**Need.** A thin-film transistor with a 20 µm channel must run at a drain voltage $V_D$ of 5 V and an overdrive $U$ (gate minus threshold voltage) of 10 V. The in-plane field may not exceed 0.30 V/µm anywhere in the channel.

**Options.** A straight strip, or a ring with contact radii of 20 and 40 µm and its drain either inside or outside. A strip 181 µm wide carries the same current as the ring, so field alone can decide.

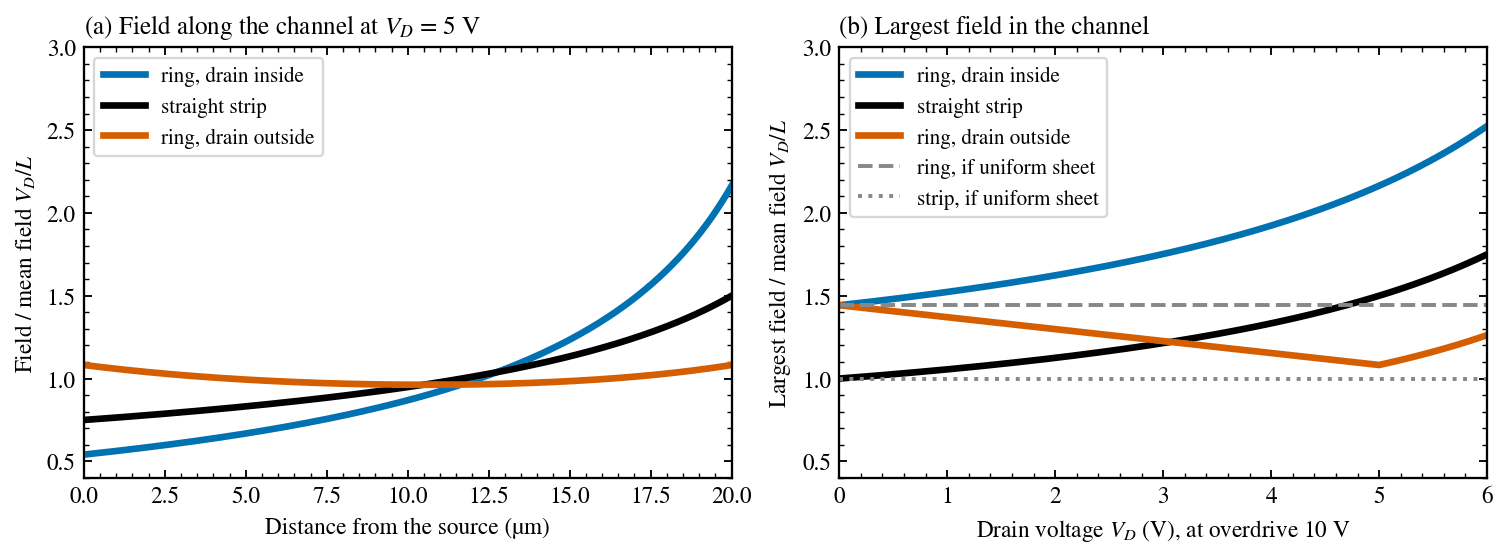

**Screening.** The mean field is 5 V / 20 µm = 0.25 V/µm, so in panel (a), drawn for this drain voltage, the ceiling is a horizontal line at 1.2. Blue and black both break through it before they reach the drain; only orange stays below along the whole channel.

The reason is current conservation. In the ring the field varies as $1/[r(U-V)]$, with $V$ the channel potential at radius $r$. With the drain outside, the product is 20 × 10 = 200 V µm at the source and 40 × 5 = 200 V µm at the drain: the circumference doubles while the charge halves. The kink in the orange curve of panel (b) marks this balance. To its left the peak field sits at the source, to its right at the drain. For other operating points, the ends balance when

$$\frac{r_o}{r_i}=\frac{U}{U-V_D},$$

where $r_i$ and $r_o$ are the inner and outer radii.

**Choice: ring, drain outside.** Its peak field is about 0.27 V/µm, a margin of 10 % below the ceiling. Two tolerances draw on that margin:

- **Drain voltage.** Past the kink, the normalised peak and the mean field rise together. The ceiling is reached near 5.3 V, where orange reads about 1.13 and 1.13 × 5.3 / 20 ≈ 0.30 V/µm.
- **Threshold.** A drift of +1 V at fixed gate voltage cuts the overdrive to 9 V. The drain-end product falls to 40 × 4 = 160 V µm and the peak rises to 0.29 V/µm, which still passes, but barely.

These figures come from a gradual-channel drift model with uniform mobility and ideal contacts. Field enhancement at the electrode edges needs its own allowance.

**When to choose otherwise**

- **Strip:** for a stage whose drain voltage always stays below the black–orange crossing in panel (b). There the charge thins too little to offset the ring's crowding at its small source, and the strip has the lowest peak of the three.
- **Ring, drain inside:** if the source edge is the weak spot and the drain end can tolerate a high field. At the left edge of panel (a), blue gives half the source field of orange, because the source now has twice the circumference. The price stands at the right edge of the same panel, where blue exceeds orange by that same factor of two.